# Cut diameter of an exhaust cyclone for alumina dust at 500 K

## Problem

An exhaust line carries alumina dust in air at 500 K and 100 kPa into a cyclone with a rectangular tangential inlet. I want the particle diameter that the cyclone collects with a probability of one half, and then the mass of dust that it removes from a stated feed.

**Geometry and operation (given).**

- Inlet width, measured radially: $W$ = 40 mm
- Inlet height, measured along the axis: $H$ = 80 mm
- Radius of the cyclone wall: $R_o$ = 80 mm
- Gas speed in the inlet and in the spiral: $V$ = 15 m/s
- Dust load, as mass per volume of gas at inlet conditions: $c_d$ = 200 mg/m³

**Model parameters (assumed).**

- Number of turns made by the gas: $N_e$ = 5
- Particle density of the model dust: $\rho_p$ = 3900 kg/m³
- Gas viscosity: $\mu$ = 2.7 × 10⁻⁵ Pa s
- Molar mass of the gas: $M$ = 29 g/mol
- Slip coefficient, needed in part (c): $A$ = 1.25

**Feed (given).** By mass, 20 % of the dust has a diameter of 1 µm, 50 % has 2 µm and 30 % has 4 µm.

**Tasks.**

(a) Derive the collected fraction as a function of diameter, and from it the cut diameter $d_{50}$.

(b) Evaluate $d_{50}$ for Stokes drag without slip.

(c) Correct the cut diameter for slip of the gas at the particle surface.

(d) Find the collected fraction of the feed and the rate at which dust is removed.

(e) Check the size of the particle Reynolds number and of the inertial lag.

## Solution

### Premises

I treat the particles as smooth spheres of diameter $d$ that do not interact. They enter evenly spread over the inlet width. The gas moves on circles with the same tangential speed $V$ at every radius of the inlet band, and it has no radial velocity there. Each particle shares the tangential speed of the gas. Gravity, turbulent mixing and re-entrainment are left out, and a particle that touches the wall counts as collected. The radial motion is a quasi-steady drift, in which drag balances the driving force.

I count the radius $r$ outward from the cyclone axis. The inlet band then runs from $R_o-W$ to $R_o$.

### (a) Collected fraction and cut diameter

**Driving force.** A particle on a circle of radius $r$ has the centripetal acceleration $V^2/r$. In the frame that turns with it, the outward centrifugal force is

$$F_c=\frac{\pi d^3}{6}\,\rho_p\,\frac{V^2}{r}.$$

The circling gas needs a pressure gradient $dp/dr=\rho_g V^2/r$. Acting on the particle volume, this gradient pushes inward with the same expression, but with $\rho_g$ in place of $\rho_p$. The net outward force therefore contains the density difference $\Delta\rho=\rho_p-\rho_g$.

**Drift speed.** Stokes drag for a radial speed $v_r$ is $3\pi\mu d\,v_r$. Setting it equal to the net force gives

$$3\pi\mu d\,v_r=\frac{\pi d^3}{6}\,\Delta\rho\,\frac{V^2}{r}
\quad\Longrightarrow\quad
v_r=\frac{\Delta\rho\,d^2V^2}{18\,\mu\,r}.$$

**Drift per angle.** The particle turns at the rate $d\theta/dt=V/r$. I divide the radial speed by this rate:

$$\frac{dr}{d\theta}=\frac{v_r}{V/r}=\frac{\Delta\rho\,d^2V}{18\,\mu}.$$

The radius has cancelled. A particle near the inner edge drifts more quickly, but it also completes its turn sooner, and the two effects compensate. The outward displacement over the full angle $2\pi N_e$ is thus the same for every starting radius, as long as the wall has not been reached:

$$s(d)=2\pi N_e\,\frac{\Delta\rho\,d^2V}{18\,\mu}=\frac{\pi N_e\,\Delta\rho\,V d^2}{9\,\mu}.$$

**Collected fraction.** A particle is collected if it starts within the distance $s$ of the wall. With an even distribution over the width $W$, the collected fraction is

$$\eta(d)=\min\!\left(1,\frac{s(d)}{W}\right)=\min\!\left(1,\frac{\pi N_e\,\Delta\rho\,V d^2}{9\,\mu W}\right).$$

**Cut diameter.** The condition $\eta=1/2$ means $s=W/2$, so that

$$\boxed{d_{50}=\sqrt{\frac{9\,\mu W}{2\pi N_e V(\rho_p-\rho_g)}}}$$

This is the Lapple cut diameter. In terms of it, the collected fraction reads $\eta=\min\left(1,\,d^2/(2d_{50}^2)\right)$. Complete collection starts at $d_{100}=\sqrt2\,d_{50}$.

### (b) Value without slip

I take the gas density from the ideal-gas law, with $R$ the molar gas constant:

$$\rho_g=\frac{pM}{RT}.$$

This gives $\rho_g$ = 0.698 kg/m³.

Next I evaluate the two parts of the fraction under the root. With the viscosity expressed in kg/(m s), they are:

- numerator: $9\mu W$ = 9.72 × 10⁻⁶ kg/s
- denominator: $2\pi N_eV\Delta\rho$ = 1.84 × 10⁶ kg/(m² s)

The quotient is $d_{50}^2$ = 5.29 µm², and its root is

**$d_{50}$ = 2.30 µm.**

Complete collection begins at $d_{100}$ = 3.25 µm.

As a second route, I follow the cut particle in time. It starts in the middle of the inlet band, at $r_m=R_o-W/2$. With $\kappa=\Delta\rho\,d_{50}^2V^2/(18\mu)$, the drift law is $r\,dr/dt=\kappa$, hence

$$r(t)=\sqrt{r_m^2+2\kappa t},\qquad t_w=\frac{R_o^2-r_m^2}{2\kappa}.$$

The particle reaches the wall after $t_w$ = 0.147 s. Integrating its angular speed $V/r(t)$ over this time and dividing by $2\pi$ gives 5 turns, in agreement with the assumed $N_e$.

### (c) Cut diameter with slip

The gas has a finite mean free path $\lambda$. I use the convention $\mu=\tfrac12\rho_g\bar c\,\lambda$ with the Maxwell mean speed $\bar c=\sqrt{8RT/(\pi M)}$. Inserting the ideal-gas density gives

$$\lambda=\frac{2\mu}{\rho_g\bar c}=\frac{\mu}{p}\sqrt{\frac{\pi}{2}\,\frac{RT}{M}}.$$

The result for the model gas is $\lambda$ = 128 nm.

For slip I assume that the Stokes drag is divided by the linear factor

$$C(d)=1+\frac{2\lambda A}{d}.$$

The drift speed, and with it $s$, is multiplied by $C$. The condition $s=W/2$ now fixes the product $d^2C(d)$ instead of $d^2$. Writing $d_s$ for the corrected cut diameter, I have

$$d_s^2+2\lambda A\,d_s-d_{50}^2=0.$$

The positive root is

$$d_s=\sqrt{d_{50}^2+A^2\lambda^2}-A\lambda.$$

With $A\lambda$ = 0.160 µm this becomes

**$d_s$ = 2.15 µm.**

Slip weakens the drag, so a smaller particle crosses half the inlet width. The cut diameter falls by 6.72 % relative to the value without slip.

### (d) Collected feed

With slip, the collected fraction is

$$\eta_s(d)=\min\!\left(1,\frac{d^2C(d)}{2d_{50}^2}\right),$$

where $d_{50}$ still denotes the value from part (b). The three size classes give:

| Diameter (µm) | Mass share (%) | $\eta$ without slip (%) | $\eta_s$ with slip (%) |
|---:|---:|---:|---:|
| 1 | 20 | 9.45 | 12.5 |
| 2 | 50 | 37.8 | 43.9 |
| 4 | 30 | 100 | 100 |

The largest class lies above $d_{100}$, so all of it is collected in both versions. The middle class lies below both cut diameters, so less than half of it is collected.

Compared with the fraction without slip, $\eta_s$ is larger at every diameter until it reaches complete collection. The figure shows both fractions against the particle diameter for the model dust and gas at 500 K and 100 kPa, with $V$ = 15 m/s, $W$ = 40 mm and $N_e$ = 5 held fixed. The curves cross one half at the two cut diameters, $d_s$ = 2.15 µm with slip and $d_{50}$ = 2.30 µm without it.

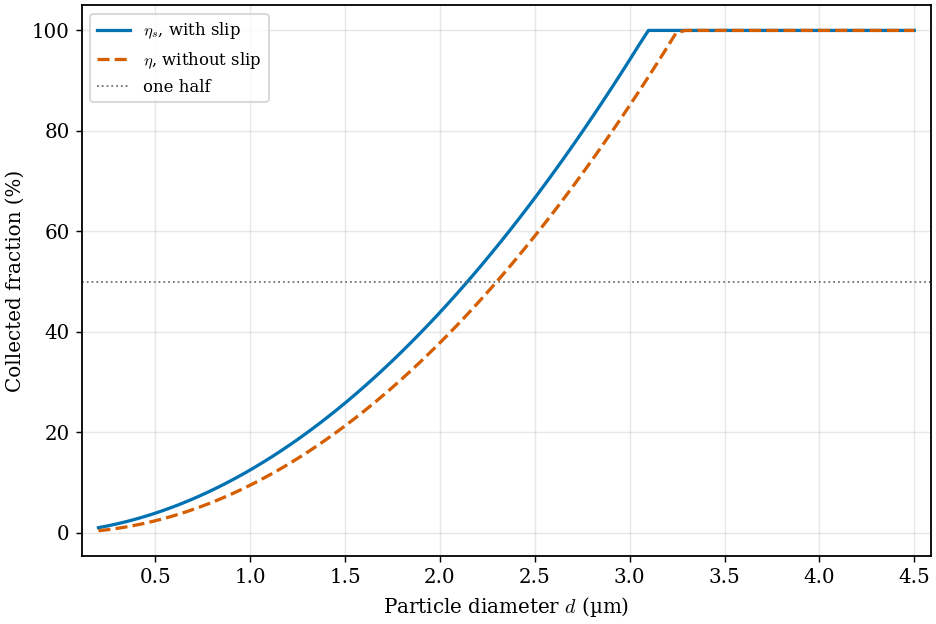

I weight each fraction with its mass share $w_i$:

$$\eta_{\rm tot}=\sum_i w_i\,\eta(d_i).$$

The sum is 50.8 % without slip and 54.4 % with slip.

The volume flow through the inlet is $Q=VWH$ = 0.0480 m³/s, at inlet conditions. It brings in dust at the rate $c_dQ$ = 9.60 mg/s. With slip, the cyclone removes

**$\eta_{\rm tot}\,c_dQ$ = 5.23 mg/s,**

and 4.37 mg/s leaves with the gas.

### (e) Two checks of the premises

Both quantities below grow with diameter, so I evaluate them for the largest class, $d$ = 4 µm, with slip included. The drift is fastest at the inner edge of the band, $r_i=R_o-W$.

**Reynolds number.** The drift speed there is

$$v_i=\frac{\Delta\rho\,d^2C(d)V^2}{18\,\mu\,r_i},$$

which amounts to 0.780 m/s. The particle Reynolds number is $\mathrm{Re}=\rho_g v_i d/\mu$ = 0.0806. It lies below one tenth, in line with the small Reynolds number that Stokes drag presupposes.

**Inertial lag.** The relaxation time is the particle mass divided by the drag coefficient:

$$\tau=\frac{\rho_p d^2C(d)}{18\,\mu}.$$

It equals 0.139 ms. To estimate the lag, I hold the radial acceleration at its inner-edge value and release the particle with no radial velocity. Its speed then approaches $v_i$ as $v_i(1-e^{-t/\tau})$, and its displacement is

$$\int_0^t v_i\left(1-e^{-t'/\tau}\right)dt'=v_i\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Compared with the quasi-steady displacement $v_it$, the relative shortfall is smaller than $\tau/t$. For $N_e$ turns at the inner edge, the time is $t=2\pi N_er_i/V$ = 0.0838 s. The bound on the shortfall is therefore 0.166 %, which is below one percent.

## Results

- Lapple cut diameter without slip: 2.30 µm
- Cut diameter with slip: 2.15 µm
- Collected mass fraction of the feed, with slip: 54.4 %
- Dust removed, with slip: 5.23 mg/s

These values belong to the model dust and model gas with the assumed parameters. The number of turns enters the cut diameter without slip as $N_e^{-1/2}$. Doubling $N_e$ at fixed $V$ and $W$ would therefore divide that diameter by $\sqrt2$.